Leilani and Tomasi are testing three one-parameter guesses for an s orbital. The potential was computed by inverting the Schrödinger equation for a smoothed, nodeless version of hydrogen's 3s orbital, so that this orbital is the lowest s state, at energy $\varepsilon$. (In the real atom, 1s and 2s lie below 3s.) Each guess $w(r)$ stands for $r$ times the radial wavefunction, and $a$ sets how fast it decays. The lower its mean energy above $\varepsilon$, the better the guess.

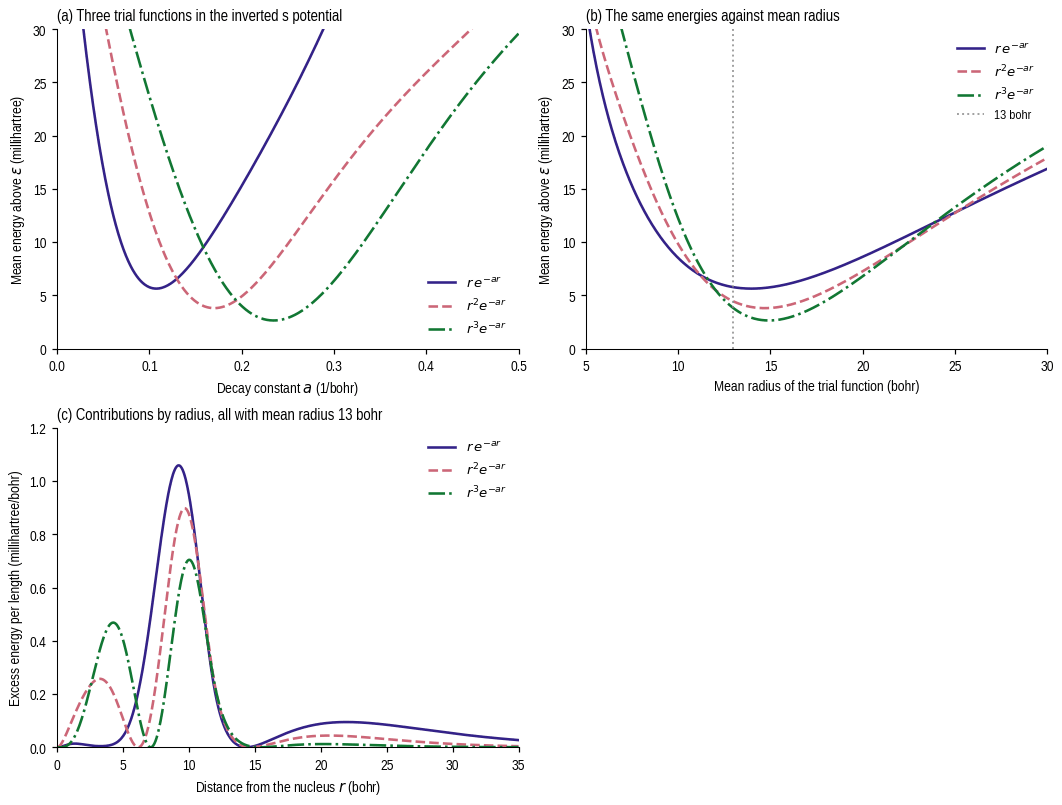

**Tomasi:** On the dotted line in (b), all three guesses have the same mean radius, and green is lowest. I say it wins near the nucleus. The factor $r^3$ keeps it out of the core, as a smoothed orbital should be.

**Leilani:** I say it wins farther out, and in spite of what it does near the nucleus. Panel (c) takes the three energies on your dotted line and spreads them over $r$. Look between 3 and 5 bohr. Which curve is highest?

**Tomasi:** The winner itself! And dark blue is almost on the axis there. So that region counts against green. But what is being charged for?

**Leilani:** A wrong relative slope. If $u$ is the exact orbital, also multiplied by $r$, the height in (c) is

$$\frac12\,w^2\left(\frac{w'}{w}-\frac{u'}{u}\right)^2$$

with $w$ normalized. You pay where the guess has appreciable density and rises or falls at the wrong relative rate. Close to the nucleus $u$ grows like $r$. Dark blue has that power built in, while green climbs too steeply.

**Tomasi:** Then green must recover the loss somewhere. The big peaks near 9 to 10 bohr?

**Leilani:** Yes, and the tail. At 9 bohr the exact orbital is still rising. Dark blue has its maximum at $r=1/a$, and a mean radius of 13 bohr requires $a=3/(2\times13)$, so it turns over at 8.7 bohr. Green turns over at $3/a$ with $a=7/(2\times13)$, which is 11.1 bohr. Beyond 15 bohr, dark blue also decays too slowly.

**Tomasi:** Let me see whether the areas bear that out. I'll treat the humps as triangles.

- Green's inner hump: $\tfrac12\times7\times0.47\approx1.6$ millihartree. Dark blue pays almost nothing there.
- Main peaks: $\tfrac12\times8\times1.06\approx4.2$ for dark blue and $\tfrac12\times6\times0.70=2.1$ for green. Green saves 2.1.
- Tails: dark blue averages about 0.065 over 20 bohr, so 1.3. Green pays about 0.1 and saves 1.2.

Green gains $2.1+1.2-1.6=1.7$ millihartree overall.

**Leilani:** Now measure the gap between dark blue and green on the dotted line in (b).

**Tomasi:** It agrees, as well as triangles can. I was wrong about the place: green loses near the nucleus and wins outside. So should we always use green?

**Leilani:** If $a$ is free, yes, among these three: its minimum is the deepest. But suppose the size is prescribed. Slide the dotted line to 10 bohr.

**Tomasi:** The order is reversed. Dark blue is lowest and green highest. At 30 bohr it's the same order again. Does salmon ever win, or is it just the compromise?

**Leilani:** Follow the lowest curve from left to right, and watch what happens between dark blue's territory and green's.

**Tomasi:** There's a narrow stretch just below 12 bohr where salmon is underneath. And another on the far side, from about 22 to 25 bohr, though the margin is tiny.

**Leilani:** So each power has its range of sizes. Panel (a) also gives each curve a turn at the bottom, but there a vertical line compares equal $a$, and the mean radius is $(2n+1)/(2a)$ for $r^n e^{-ar}$. At $a=0.2$ per bohr, that is 7.5 bohr for dark blue and 17.5 for green.

**Tomasi:** Then a vertical line in (a) answers "which power suits this decay constant?", and one in (b) answers "which shape suits this size?"

**Leilani:** And (c) tells you where to repair the shape you chose. For green at 13 bohr, I'd mix in some $r\,e^{-ar}$ to give it the right start at the nucleus.